# Appendix: Multimode divergence of the Lamb shift and its circuit cut-off

## 1. Premises and conventions

A lossless, dispersionless transmission line occupies $0\le x\le d$ and is shorted to ground at $x=d$. Its inductance and capacitance per unit length are $l$ and $c$. Its impedance is $Z_0=\sqrt{l/c}$, its wave speed $v=1/\sqrt{lc}$, its transit time $T=d/v$ and its total capacitance $C_r=cd=T/Z_0$.

A capacitor $C_c$ joins the end $x=0$ to the island of a transmon. The island is connected to ground by a junction with Josephson energy $E_J$ and capacitance $C_J>0$, and its offset charge is zero. These elements are taken as lumped and independent of frequency.

The coordinates are node fluxes, the time integrals of the voltages to ground: $\psi(x,t)$ on the line and $\Phi(t)$ on the island. We write $\psi_0=\psi(0,t)$ and $\varphi=2e\Phi/\hbar$, with $e>0$ the elementary charge. Dots and primes denote derivatives in $t$ and $x$. The Lagrangian is

$$
L=\int_0^d\left[\frac{c}{2}\dot\psi^2-\frac{\psi'^2}{2l}\right]dx+\frac{C_c}{2}(\dot\psi_0-\dot\Phi)^2+\frac{C_J}{2}\dot\Phi^2+E_J\cos\varphi . \tag{1}
$$

The Lamb shift is defined as the change of the lowest transition frequency of the transmon caused by the line in its vacuum state. The reference is the transmon with $\psi_0$ held at zero, whose capacitance is $C_\Sigma=C_c+C_J$.

## 2. The series capacitance

Define

$$
\beta=\frac{C_c}{C_\Sigma},\qquad C_s=\frac{C_cC_J}{C_\Sigma}.
$$

Since $C_s+\beta^2C_\Sigma=C_c$, completing the square in $\dot\Phi$ gives

$$
\frac{C_c}{2}(\dot\psi_0-\dot\Phi)^2+\frac{C_J}{2}\dot\Phi^2=\frac{C_s}{2}\dot\psi_0^2+\frac{C_\Sigma}{2}(\dot\Phi-\beta\dot\psi_0)^2 . \tag{2}
$$

The island charge is $Q=\partial L/\partial\dot\Phi=C_\Sigma(\dot\Phi-\beta\dot\psi_0)$, so the last term equals $Q^2/2C_\Sigma$. The first term on the right contains no island variable and remains at $Q=0$: the line is loaded by $C_c$ and $C_J$ in series.

We call the integral in (1) together with the term $C_s\dot\psi_0^2/2$ the *loaded line*. The *naive model* is defined by deleting this term while keeping $\beta$ and $C_\Sigma$, so that its modes are those of a line with an open end.

## 3. Modes of the loaded line

Varying the action of the loaded line gives the wave equation $\ddot\psi=v^2\psi''$. The boundary term of the variation at $x=0$ gives

$$
C_s\ddot\psi_0=\frac{1}{l}\psi'(0,t). \tag{3}
$$

A solution of angular frequency $\omega_m$ that vanishes at $x=d$ and is scaled to $u_m(0)=1$ has the profile

$$
u_m(x)=\frac{\sin[\theta_m(1-x/d)]}{\sin\theta_m},\qquad \theta_m=\omega_mT .
$$

With $ld=Z_0T$, condition (3) becomes $\omega_m^2C_s=(\omega_m/Z_0)\cot\theta_m$, that is

$$
\cot\theta_m=\omega_m\tau=\chi\theta_m,\qquad \tau=Z_0C_s,\qquad \chi=\frac{\tau}{T}=\frac{C_s}{C_r}. \tag{4}
$$

On each interval $m\pi<\theta<(m+1)\pi$ the cotangent falls monotonically from $+\infty$ to $-\infty$ while $\chi\theta$ rises. There is therefore one root for each $m=0,1,2,\dots$, and it obeys

$$
\theta_m=\left(m+\tfrac12\right)\pi-\arctan(\chi\theta_m). \tag{5}
$$

For $\chi=0$ these are the quarter-wave frequencies. For $\chi>0$, $\theta_m-m\pi$ tends to zero at large $m$. In both cases $\omega_m\simeq m\pi/T$, where $\simeq$ means that the ratio of the two sides tends to one.

Integration by parts, with the wave equation and (3), gives

$$
\int_0^d\frac{u_m'u_{m'}'}{l}\,dx=\omega_m^2\left[\int_0^d c\,u_mu_{m'}\,dx+C_su_m(0)u_{m'}(0)\right].
$$

The left side and the bracket are both symmetric in $m$ and $m'$, so the bracket vanishes for $m\ne m'$. For $m=m'$ it defines the mode capacitance

$$
C_m=\frac{C_r}{2\sin^2\theta_m}\left(1-\frac{\sin2\theta_m}{2\theta_m}\right)+C_s=\frac{C_r}{2}\left(1+\cot^2\theta_m-\frac{\cot\theta_m}{\theta_m}\right)+\chi C_r .
$$

Inserting (4) yields

$$
C_m=\frac{C_r}{2}\left[1+\chi+(\omega_m\tau)^2\right]. \tag{6}
$$

The bracket that defines $C_m$ is a positive scalar product, in which the mode problem is a regular self-adjoint Sturm–Liouville problem on a finite interval. Its eigenfunctions are therefore complete, and we may expand $\psi=\sum_mq_m(t)u_m(x)$, with $\psi_0=\sum_mq_m$.

## 4. Hamiltonian and couplings

By (2) and the orthogonality of the modes, the Lagrangian becomes

$$
L=\sum_m\frac{C_m}{2}\left(\dot q_m^2-\omega_m^2q_m^2\right)+\frac{C_\Sigma}{2}\Big(\dot\Phi-\beta\sum_m\dot q_m\Big)^2+E_J\cos\varphi .
$$

The momentum conjugate to $q_m$ is $p_m=C_m\dot q_m-\beta Q$. The kinetic energy is quadratic in the velocities, so the Hamiltonian is the sum of the kinetic and potential energies written in the momenta:

$$
H=\frac{Q^2}{2C_\Sigma}-E_J\cos\varphi+\sum_m\left[\frac{(p_m+\beta Q)^2}{2C_m}+\frac{C_m\omega_m^2q_m^2}{2}\right]. \tag{7}
$$

To quantise, set $Q=2en$, where $n=-i\partial_\varphi$ acts on $2\pi$-periodic functions. For the modes set

$$
p_m=\sqrt{\frac{\hbar\omega_mC_m}{2}}\,(a_m+a_m^\dagger),\qquad q_m=i\sqrt{\frac{\hbar}{2\omega_mC_m}}\,(a_m-a_m^\dagger),
$$

so that $[a_m,a_{m'}^\dagger]=\delta_{mm'}$ gives $[q_m,p_{m'}]=i\hbar\delta_{mm'}$. Expanding the square in (7) and dropping the constant zero-point energy gives

$$
H=H_A+\sum_m\hbar\omega_ma_m^\dagger a_m+n\sum_m\hbar G_m(a_m+a_m^\dagger)+\hbar\Lambda n^2 . \tag{8}
$$

Here $H_A=4E_Cn^2-E_J\cos\varphi$, with $E_C=e^2/2C_\Sigma$, describes the reference transmon, and

$$
G_m^2=\frac{2e^2\beta^2\omega_m}{\hbar C_m},\qquad \Lambda=\sum_m\frac{G_m^2}{\omega_m}=\frac{2e^2\beta^2}{\hbar}\sum_m\frac{1}{C_m}. \tag{9}
$$

Let $|j\rangle$ be the eigenstates of $H_A$, with energies $\varepsilon_j$ in ascending order from $j=0$. Write $n_{kj}=\langle k|n|j\rangle$ and $\Delta_{kj}=(\varepsilon_k-\varepsilon_j)/\hbar$. The coupling of the lowest transition to mode $m$ is $g_m=|n_{10}|G_m$. With (6) and $C_r=T/Z_0$,

$$
\boxed{\,g_m=|n_{10}|\sqrt{\frac{\eta}{T}\,\frac{\omega_m}{1+\chi+(\omega_mZ_0C_s)^2}}\,},\qquad \eta=\frac{4e^2\beta^2Z_0}{\hbar}, \tag{10}
$$

where $\eta$ is dimensionless.

In the naive model $\chi=\tau=0$, and (10) gives $g_m\propto\sqrt{\omega_m}$. Every mode then contributes the same amount, $G_m^2/\omega_m=\eta/T$, to $\Lambda$. The sum of $g_m^2/\omega_m$ over the first $N$ modes is $N|n_{10}|^2\eta/T$, which diverges linearly.

For $C_s>0$, expression (10) rises with frequency up to a maximum at $\omega\tau=\sqrt{1+\chi}$ and falls beyond it. At large $m$,

$$
g_m\simeq\frac{|n_{10}|}{\tau}\sqrt{\frac{\eta}{\pi m}} . \tag{11}
$$

The terms $g_m^2/\omega_m$ thus fall as $m^{-2}$, and their sum converges. Omitting $\chi$ from the denominator of (10) changes $g_m^2$ by a fraction smaller than $\chi$. For $C_s\ll C_r$ the couplings therefore follow $g_m\propto\sqrt{\omega_m/[1+(\omega_mZ_0C_s)^2]}$, with the cut-off frequency $1/(Z_0C_s)$, which is independent of the length of the line.

## 5. The value of the convergent sum

The sum in (9) follows from computing the impedance of the loaded line in two ways. Inject a current $I\propto e^{st}$, with $s>0$, at $x=0$. This adds $I\psi_0$ to the Lagrangian of the loaded line. Define $Z(s)=\dot\psi_0/I$ for the response proportional to $e^{st}$.

In the mode basis the equations of motion are $C_m(\ddot q_m+\omega_m^2q_m)=I$, so $q_m=I/[C_m(s^2+\omega_m^2)]$. In position space the response is $\psi\propto\sinh[s(d-x)/v]$, and the boundary condition $C_s\ddot\psi_0-\psi'(0,t)/l=I$ gives $I=[sC_s+\coth(sT)/Z_0]\dot\psi_0$. Equating the two results,

$$
Z(s)=\sum_m\frac{s}{C_m(s^2+\omega_m^2)}=\frac{Z_0}{\coth sT+s\tau}. \tag{12}
$$

Multiply by $s$ and let $s\to\infty$. Each term of the sum increases to $1/C_m$, so the monotone convergence theorem allows the limit to be taken term by term. The right side tends to $Z_0/\tau$, and hence

$$
\sum_m\frac{1}{C_m}=\frac{1}{C_s}.
$$

Using $\beta^2/C_s=1/C_J-1/C_\Sigma$, we obtain

$$
\sum_m\frac{g_m^2}{\omega_m}=|n_{10}|^2\Lambda,\qquad \Lambda=\frac{\eta}{2\tau}=\frac{2e^2}{\hbar}\left(\frac{1}{C_J}-\frac{1}{C_\Sigma}\right). \tag{13}
$$

The full coefficient of $n^2$ in (8) is therefore $4E_C+\hbar\Lambda=2e^2/C_J$, which is the charging term of the junction capacitance alone. The sum is finite for every $C_J>0$ and grows without bound as $C_J\to0$ at fixed $C_c$. The naive partial sum $N\eta/T$ reaches the value $\Lambda$ at $N=1/(2\chi)$.

## 6. The Lamb shift

Assume that the levels $j=0,1$ of $H_A$ are non-degenerate and that $\Delta_{10}<\omega_0$. These two levels, with all modes empty, are then the two lowest states of the uncoupled system, and non-degenerate perturbation theory applies to them.

We work to first order in $\eta$, which is second order in $G_m$, at fixed mode frequencies. The term $\hbar\Lambda n^2$ of (8) enters through its expectation value, with $\langle n^2\rangle_j=\sum_k|n_{kj}|^2$. The linear coupling enters in second order, through states with the transmon in level $k$ and one photon in mode $m$. Together they give

$$
\delta\varepsilon_j=\hbar\sum_m\sum_k|n_{kj}|^2G_m^2\left[\frac{1}{\omega_m}-\frac{1}{\omega_m+\Delta_{kj}}\right]. \tag{14}
$$

### Convergence

The first part of (14) equals $\hbar\Lambda\langle n^2\rangle_j$. The expectation value is finite because $4E_C\langle n^2\rangle_j\le\varepsilon_j+E_J$.

In the second part, $\Delta_{kj}\ge-\Delta_{10}$ and $\omega_m\ge\omega_0$ imply

$$
0<\frac{1}{\omega_m+\Delta_{kj}}\le\frac{\kappa}{\omega_m},\qquad \kappa=\frac{\omega_0}{\omega_0-\Delta_{10}} .
$$

Its magnitude is thus at most $\kappa\hbar\Lambda\langle n^2\rangle_j$. By (13), both parts converge absolutely when $C_s>0$. In the naive model each part diverges linearly with the number of modes.

### What remains of the naive divergence

The bracket in (14) equals $\Delta_{kj}/[\omega_m(\omega_m+\Delta_{kj})]$, so the linear divergences of the two parts cancel. To find the remainder, take the expectation value of the double commutator $[n,[H_A,n]]=E_J\cos\varphi$ and insert a complete set of transmon states:

$$
\sum_k|n_{kj}|^2\hbar\Delta_{kj}=\frac{E_J}{2}\langle\cos\varphi\rangle_j . \tag{15}
$$

At large $m$, mode $m$ therefore contributes $(G_m/\omega_m)^2E_J\langle\cos\varphi\rangle_j/2$ to $\delta\varepsilon_j$. In the naive model $(G_m/\omega_m)^2\simeq\eta/(\pi m)$. The Lamb shift $\delta\omega=(\delta\varepsilon_1-\delta\varepsilon_0)/\hbar$, summed over $N$ modes, then behaves as

$$
\delta\omega_{\rm naive}\simeq\frac{\eta E_J}{2\pi\hbar}\left(\langle\cos\varphi\rangle_1-\langle\cos\varphi\rangle_0\right)\ln N . \tag{16}
$$

It diverges logarithmically whenever the two expectation values differ. With $C_s>0$, one has instead $(G_m/\omega_m)^2\simeq\eta/(\pi^3\chi^2m^3)$, and the contributions fall as $m^{-3}$.

### Summation over all modes

By (9) and the definition of $\eta$, $G_m^2/\omega_m=\eta/(2Z_0C_m)$. Equation (14) becomes

$$
\boxed{\,\delta\varepsilon_j=\frac{\hbar\eta}{2}\sum_{k\ne j}|n_{kj}|^2\Delta_{kj}\,\sigma(\Delta_{kj})\,},\qquad \sigma(\Delta)=\frac{1}{Z_0}\sum_m\frac{1}{C_m(\omega_m+\Delta)} . \tag{17}
$$

For $\Delta>0$, use the integral

$$
\frac{1}{\omega_m+\Delta}=\frac{2}{\pi}\int_0^\infty\frac{s^2\,ds}{(s^2+\omega_m^2)(s^2+\Delta^2)} .
$$

All terms are positive, so the sum and the integral may be exchanged, and (12) gives

$$
\sigma(\Delta)=\frac{2}{\pi}\int_0^\infty\frac{s\,ds}{(s^2+\Delta^2)(\coth sT+s\tau)} . \tag{18}
$$

The downward transition from $j=1$ to $k=0$ requires a negative argument. Write $1/(\omega_m-\Delta)=1/(\omega_m+\Delta)+2\Delta/(\omega_m^2-\Delta^2)$. Both sides of (12) are meromorphic in $s$, so that identity can be continued to $s=i\Delta$, where it sums the last term:

$$
\sigma(-\Delta)=\sigma(\Delta)+\frac{2}{\cot\Delta T-\Delta\tau},\qquad 0<\Delta<\omega_0 . \tag{19}
$$

At large $s$ the integrand of (18) falls as $1/s$ for $\tau=0$, which reproduces the logarithmic divergence, and as $1/(\tau s^2)$ for $\tau>0$. Equations (17)–(19) give a finite Lamb shift for the circuit (1), to first order in $\eta$ and for $\Delta_{10}<\omega_0$, with the cut-off fixed by $Z_0$, $C_c$ and $C_J$.

## 7. Numerical illustration

Take a quarter-wave resonator with $Z_0$ = 50 Ω, coupled through $C_c$ = 50 fF to a transmon with $C_J$ = 5 fF. The model is completed by two assumed parameters: an unloaded fundamental frequency $1/(4T)$ = 10 GHz and a Josephson energy $E_J/h$ = 10 GHz. The results below belong to this model.

The series capacitance is $C_s$ = 4.55 fF, and the cut-off lies at $1/(2\pi\tau)$ = 700 GHz. The other circuit parameters are $C_r$ = 500 fF, $\chi$ = 0.00909, $\beta$ = 0.909, $\eta$ = 0.0402 and $E_C/h$ = 352 MHz.

Diagonalising $H_A$ in the charge states $|n|\le10$ gives $\Delta_{10}/2\pi$ = 4.93 GHz, which is below the lowest mode, and $|n_{10}|$ = 0.935. The table lists the roots of (5) and the couplings (10). The naive couplings are evaluated at the open-end frequencies $(m+\tfrac12)\pi/T$.

| $m$ | $\omega_m/2\pi$ (GHz) | $g_m/2\pi$ (GHz) | naive $g_m/2\pi$ (GHz) |
|---|---|---|---|
| 0 | 9.91 | 1.48 | 1.50 |
| 1 | 29.7 | 2.57 | 2.59 |
| 10 | 208 | 6.51 | 6.85 |
| 35 | 705 | 8.83 | 12.6 |
| 100 | 2000 | 6.98 | 21.2 |
| 1000 | 2.00 × 10⁴ | 2.34 | 66.9 |

The coupling is largest at $m=35$. Equation (13) gives $\Lambda/2\pi$ = 14.1 GHz and $\sum_m g_m^2/(2\pi\omega_m)$ = 12.3 GHz. The naive sum reaches this value after 55 modes and continues to grow.

The coupling $g_m/2\pi$ is plotted against the mode frequency for these circuit parameters, with the tabulated modes of the loaded line marked as points. Expression (10) follows the naive law $g_m\propto\sqrt{\omega_m}$ well below the cut-off at 700 GHz, peaks near it at 8.83 GHz and falls as $\omega_m^{-1/2}$ far above it. This fall makes the sum of $g_m^2/\omega_m$ converge, whereas the naive coupling rises without bound.

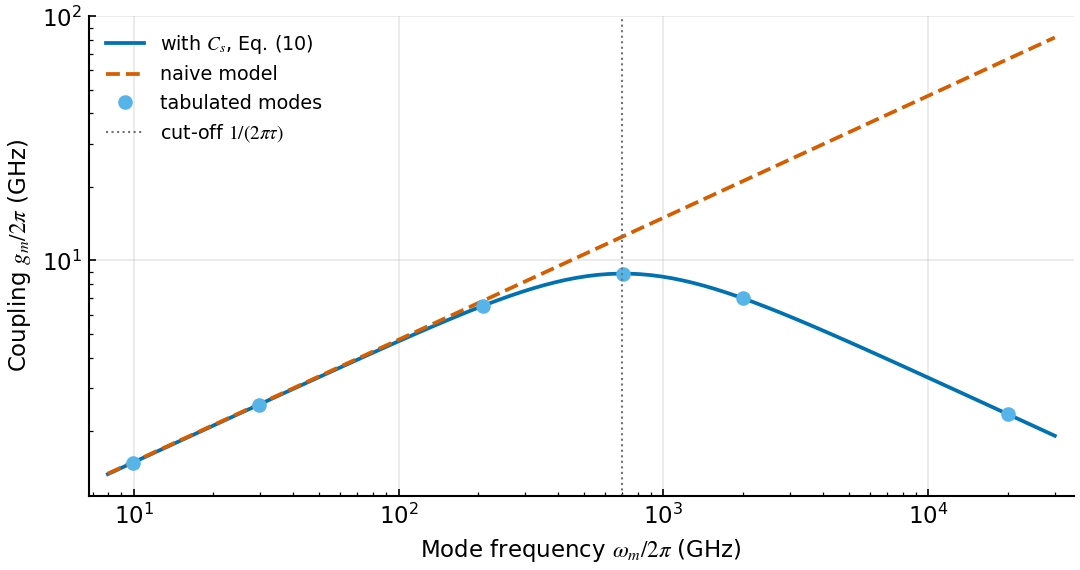

For the Lamb shift we keep the transmon levels $k\le6$, which satisfy the sum rule (15) for $j=0$ and $j=1$ to one part in a thousand. The expectation values are $\langle\cos\varphi\rangle_0$ = 0.867 and $\langle\cos\varphi\rangle_1$ = 0.600. By (16), the naive shift $\delta\omega_{\rm naive}/2\pi$ changes at large $N$ by −39.4 MHz for every tenfold increase in the number of modes.

With the series capacitance included, the term $m=0$ of (14) contributes −165 MHz to $\delta\omega/2\pi$, and all higher modes together contribute −80.6 MHz. The Lamb shift from (17)–(19), to first order in $\eta$, is $\delta\omega/2\pi$ = −246 MHz.